# Density matrix and exchange hole of the free-electron determinant

An antisymmetric wavefunction vanishes when two electrons of equal spin coincide. Each electron is therefore surrounded by a deficit of like-spin density, the **exchange hole**. We derive the hole of a uniform electron gas from its one-particle density matrix, then integrate it to find its charge and its energy.

## 1. Premises and conventions

1. **System.** $N$ electrons occupy a periodic cube of volume $V$ with a uniform neutralising background. They move in one isotropic parabolic band of mass $m^*$. Two electrons at separation $s$ repel with energy $\kappa/s$, where $\kappa=e^2/(4\pi\varepsilon_0\varepsilon_r)$ and the relative permittivity $\varepsilon_r$ is constant.
2. **State.** The wavefunction is a single Slater determinant of plane waves $\phi_{\mathbf k}(\mathbf r)=V^{-1/2}e^{i\mathbf k\cdot\mathbf r}$, each with spin $\sigma=\uparrow$ or $\downarrow$. For spin $\sigma$, every wavevector in the Fermi sphere $k\le k_\sigma$ is occupied once.
3. **Limit.** $N$ and $V$ tend to infinity at fixed spin densities $n_\sigma$, so that $V^{-1}\sum_{\mathbf k}$ becomes $\int d^3k/(2\pi)^3$.

The results hold under these three premises. The total density is $n=n_\uparrow+n_\downarrow$ and the polarisation is $\zeta=(n_\uparrow-n_\downarrow)/n$. Counting the states in one sphere gives

$$n_\sigma=\frac{1}{(2\pi)^3}\,\frac{4\pi k_\sigma^3}{3}=\frac{k_\sigma^3}{6\pi^2}.\tag{1}$$

We reserve $k_F=(3\pi^2n)^{1/3}$ for the Fermi wavevector of the unpolarised gas of density $n$. Since $n_{\uparrow,\downarrow}=n(1\pm\zeta)/2$, Eq. (1) gives $k_{\uparrow,\downarrow}=k_F(1\pm\zeta)^{1/3}$.

The effective Bohr radius is $a^*=\hbar^2/(m^*\kappa)$ and the effective hartree is $E^*=\kappa/a^*$. In these units $\kappa=1$. The density parameter $r_s$ is defined through the radius $R=r_sa^*$ of a sphere that holds one electron on average: $4\pi R^3n/3=1$.

## 2. Density matrix and pair density of a determinant

Let $\xi=(\mathbf r,\sigma)$, and let $\int d\xi$ include the spin sum. A determinant of orthonormal spin orbitals $\psi_i$ is a signed sum over permutations $p$:

$$\Psi=\frac{1}{\sqrt{N!}}\sum_p\operatorname{sgn}(p)\prod_{l=1}^N\psi_{p(l)}(\xi_l).$$

The one-particle density matrix is defined by

$$\Gamma(\xi,\xi')=N\int\Psi(\xi,\xi_2,\dots,\xi_N)\,\Psi^*(\xi',\xi_2,\dots,\xi_N)\,d\xi_2\cdots d\xi_N.$$

Inserting $\Psi$ produces a double sum over permutations. By orthonormality, a term vanishes unless its two permutations agree in positions 2 to $N$, and then they agree in position 1 too. Each orbital stands in position 1 in $(N-1)!$ permutations, which cancels the prefactor $N/N!$. Hence

$$\Gamma(\xi,\xi')=\sum_i\psi_i(\xi)\,\psi_i^*(\xi').\tag{2}$$

The pair density, normalised to the $N(N-1)$ ordered pairs, is

$$\rho_2(\xi,\xi')=N(N-1)\int|\Psi(\xi,\xi',\xi_3,\dots,\xi_N)|^2\,d\xi_3\cdots d\xi_N.$$

Now the permutations must agree in positions 3 to $N$. They are either identical or differ by a swap of the first two positions, which reverses the sign. Each ordered pair of orbitals occurs $(N-2)!$ times, again cancelling the prefactor:

$$\rho_2=\sum_{i\ne j}\left[|\psi_i(\xi)|^2|\psi_j(\xi')|^2-\psi_i(\xi)\psi_i^*(\xi')\,\psi_j(\xi')\psi_j^*(\xi)\right].$$

The bracket is zero for $i=j$, so those terms may be included. Both double sums then factorise, and Eq. (2) gives

$$\rho_2(\xi,\xi')=\Gamma(\xi,\xi)\,\Gamma(\xi',\xi')-|\Gamma(\xi,\xi')|^2.\tag{3}$$

The density matrix of a determinant thus fixes its pair density.

## 3. Density matrix of the Fermi sphere

Each orbital has a definite spin, so $\Gamma$ vanishes between opposite spins. Call its equal-spin part $\gamma_\sigma$ and put $\mathbf s=\mathbf r-\mathbf r'$. Equation (2) and premise 3 give

$$\gamma_\sigma(s)=\int_{k\le k_\sigma}\frac{d^3k}{(2\pi)^3}\,e^{i\mathbf k\cdot\mathbf s}.$$

Take the polar axis along $\mathbf s$ and let $\mu$ be the cosine of the polar angle. The angular integral is

$$2\pi\int_{-1}^{1}e^{iks\mu}\,d\mu=4\pi\,\frac{\sin ks}{ks}.$$

The radial integral follows by parts. With $y=k_\sigma s$,

$$\gamma_\sigma(s)=\frac{1}{2\pi^2s}\int_0^{k_\sigma}k\sin ks\,dk=\frac{\sin y-y\cos y}{2\pi^2s^3}.$$

Introduce the spherical Bessel functions

$$j_0(y)=\frac{\sin y}{y},\qquad j_1(y)=\frac{\sin y-y\cos y}{y^2}.$$

By Eq. (1), $1/(2\pi^2s^3)=3n_\sigma/y^3$, and so

$$\boxed{\gamma_\sigma(s)=n_\sigma f(k_\sigma s),\qquad f(y)=\frac{3j_1(y)}{y}.}\tag{4}$$

Expanding the sine and cosine gives $f=1-y^2/10+O(y^4)$, so $\gamma_\sigma(0)=n_\sigma$. Because $f$ is the average of a phase factor over the sphere, $|f|\le1$.

## 4. The exchange hole and its depth

Summing Eq. (3) over both spins gives the density of pairs at separation $s$:

$$P(s)=n^2-\sum_\sigma\gamma_\sigma(s)^2.$$

Given an electron at one point, the density of the others at distance $s$ is $P(s)/n$. The exchange hole is the departure of this conditional density from the mean, $n_x=P/n-n$:

$$\boxed{n_x(s)=-\frac1n\sum_\sigma\gamma_\sigma(s)^2=-\frac1n\sum_\sigma n_\sigma^2f(k_\sigma s)^2.}\tag{5}$$

The hole is nowhere positive. Since $|f|\le1$ and $f(0)=1$, it is deepest at the electron itself:

$$n_x(0)=-\frac{n_\uparrow^2+n_\downarrow^2}{n}=-\frac n2\,(1+\zeta^2).\tag{6}$$

For $\zeta=0$ the depth is $-n/2$: the like-spin half of the density is removed, and the opposite-spin half remains. For $\zeta=1$ all electrons share one spin, and the depth is $-n$.

## 5. The hole contains one electron

Direct differentiation gives $j_0'=-j_1$ and $j_1'=j_0-2j_1/y$. Two identities follow by the product rule:

$$\frac{d}{dy}\left[y\,(j_0^2+j_1^2)\right]=j_0^2-3j_1^2,\tag{7}$$

$$\frac{d}{dy}\left[j_0^2+j_1^2\right]=-\frac{4j_1^2}{y}.\tag{8}$$

Integrate Eq. (5) over a ball of radius $s$, substitute $t=k_\sigma s'$ in each spin term, and use Eq. (1). The number of electrons missing from the ball is

$$-\int_0^s4\pi s'^2n_x(s')\,ds'=\sum_\sigma\frac{n_\sigma}{n}\,Q(k_\sigma s),\qquad Q(y)=\frac6\pi\int_0^yj_1(t)^2\,dt.$$

Equation (7) reduces the integral of $j_1^2$ to that of $j_0^2$. Integration by parts gives

$$\int_0^y\frac{\sin^2t}{t^2}\,dt=\operatorname{Si}(2y)-y\,j_0(y)^2,$$

where $\operatorname{Si}(z)=\int_0^z(\sin t/t)\,dt$. Therefore

$$Q(y)=\frac2\pi\left[\operatorname{Si}(2y)-y\left(2j_0(y)^2+j_1(y)^2\right)\right].\tag{9}$$

As $y\to\infty$, both Bessel functions are $O(1/y)$, and $\operatorname{Si}(2y)\to\pi/2$ by the Dirichlet integral. Thus $Q\to1$. The weights $n_\sigma/n$ add to one, so at every polarisation

$$\boxed{\int n_x(s)\,d^3s=-1.}\tag{10}$$

## 6. Exchange energy

The mean electron–electron repulsion is $\tfrac12\iint P\,(\kappa/s)\,d^3r\,d^3r'$, with $P=n^2+n\,n_x$. The $n^2$ term is the Hartree energy. It cancels against the electron–background and background–background energies, because the three contain the same integral with coefficients $\tfrac12$, $-1$ and $\tfrac12$.

The remainder is the exchange energy $E_x$. Per electron,

$$\epsilon_x=\frac{E_x}{N}=\frac\kappa2\int\frac{n_x(s)}{s}\,d^3s=-\frac{18\pi\kappa}{n}\sum_\sigma\frac{n_\sigma^2}{k_\sigma^2}\int_0^\infty\frac{j_1(t)^2}{t}\,dt.$$

The factor $\tfrac12$ counts each pair once, and an empty spin channel contributes zero. Equation (8), with $j_0(0)=1$ and $j_1(0)=0$, gives

$$W(y)\equiv4\int_0^y\frac{j_1(t)^2}{t}\,dt=1-j_0(y)^2-j_1(y)^2.\tag{11}$$

Since $W\to1$ at infinity, the integral in $\epsilon_x$ equals $\tfrac14$. The function $W(k_\sigma s)$ is the fraction of one spin's exchange energy that comes from separations below $s$. Using $n_\sigma/k_\sigma^2=k_\sigma/(6\pi^2)$, we obtain

$$\boxed{\epsilon_x=-\frac{3\kappa}{4\pi}\sum_\sigma\frac{n_\sigma}{n}\,k_\sigma=-\frac{3\kappa k_F}{4\pi}\,\frac{(1+\zeta)^{4/3}+(1-\zeta)^{4/3}}{2}.}\tag{12}$$

The two limiting polarisations are collected below, with $\gamma=\gamma_\uparrow+\gamma_\downarrow$ the spin-summed density matrix.

| Quantity | Unpolarised, $\zeta=0$ | Fully polarised, $\zeta=1$ |
|---|---|---|
| Fermi spheres | two, of radius $k_F$ | one, of radius $k_\uparrow=2^{1/3}k_F$ |
| $\gamma(s)$ | $3n\,\dfrac{j_1(k_Fs)}{k_Fs}$ | $3n\,\dfrac{j_1(k_\uparrow s)}{k_\uparrow s}$ |
| $n_x(s)$ | $-\dfrac{9n}{2}\left[\dfrac{j_1(k_Fs)}{k_Fs}\right]^2$ | $-9n\left[\dfrac{j_1(k_\uparrow s)}{k_\uparrow s}\right]^2$ |
| $n_x(0)$ | $-n/2$ | $-n$ |
| $\int n_x\,d^3s$ | $-1$ | $-1$ |
| $\epsilon_x$ | $-3\kappa k_F/(4\pi)$ | $-3\kappa k_\uparrow/(4\pi)$ |

At equal density, full polarisation doubles the depth of the hole and divides its lengths by $2^{1/3}$. The missing charge is unchanged but lies closer to the electron, which multiplies $\epsilon_x$ by $2^{1/3}$.

## 7. Numerical illustration: full polarisation at $r_s$ = 4

Take the conduction electrons of a model doped semiconductor with an assumed mass ratio $m^*/m_e$ = 0.2 and an assumed permittivity $\varepsilon_r$ = 10. We impose $\zeta=1$ and $r_s$ = 4. Values in units of $a^*$ and $E^*$ are independent of the two assumed parameters, while values in nm, cm⁻³ and meV belong to this model.

The units are $a^*$ = 2.65 nm and $E^*$ = 54.4 meV. Then $R$ = 10.6 nm and $n$ = 2.01 × 10¹⁷ cm⁻³. From Eq. (1) with $n_\uparrow=n$,

$$k_\uparrow=\frac{(9\pi/2)^{1/3}}{r_sa^*},$$

which is 0.604 in units of $1/a^*$, or 0.228 nm⁻¹.

The hole has the profile $n_x/n=-f(k_\uparrow s)^2$. It reaches half depth where $f^2=\tfrac12$, at $k_\uparrow s$ = 1.81, or $s$ = 7.94 nm. It first vanishes at the lowest positive root of $\tan y=y$, which is $y$ = 4.49, or $s$ = 19.7 nm. Equations (5), (9) and (11) give the following values.

| $s/R$ | $s$ (nm) | $n_x/n$ | Missing electrons $Q$ | Energy fraction $W$ |
|---|---|---|---|---|
| 0 | 0 | −1 | 0 | 0 |
| 1/2 | 5.29 | −0.742 | 0.105 | 0.281 |
| 1 | 10.6 | −0.276 | 0.501 | 0.746 |
| 3/2 | 15.9 | −0.0297 | 0.766 | 0.940 |
| 1.86 (first zero) | 19.7 | 0 | 0.790 | 0.953 |
| 3 | 31.8 | −6.61 × 10⁻⁴ | 0.876 | 0.983 |

The ball of radius $R$ holds 50.1% of the hole but supplies 74.6% of the exchange energy, because the Coulomb factor $1/s$ gives more weight to short separations.

The energy fraction $W$ rises ahead of the missing charge $Q$: at the first zero of the hole, $W$ has reached 0.953 while $Q$ is only 0.790, and the remaining charge lies in a long, very shallow tail. Both are plotted with the relative depth $-n_x/n$ against $s/R$ for $\zeta=1$. In these variables the curves are the same for every $r_s$.

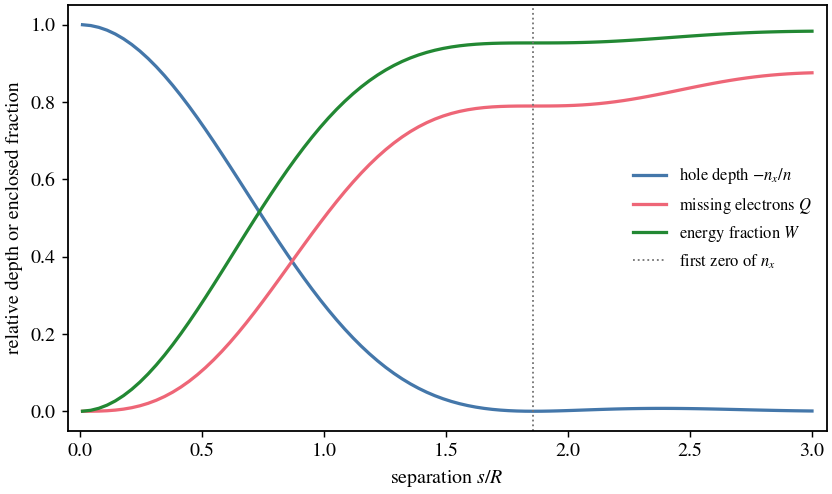

By Eq. (12), the unpolarised gas of this density has $\epsilon_x$ = −0.1145 $E^*$, or −6.23 meV. The fully polarised gas has $2^{1/3}$ times that value: $\epsilon_x=-3\kappa k_\uparrow/(4\pi)$ = −0.1443 $E^*$, or **−7.85 meV per electron**.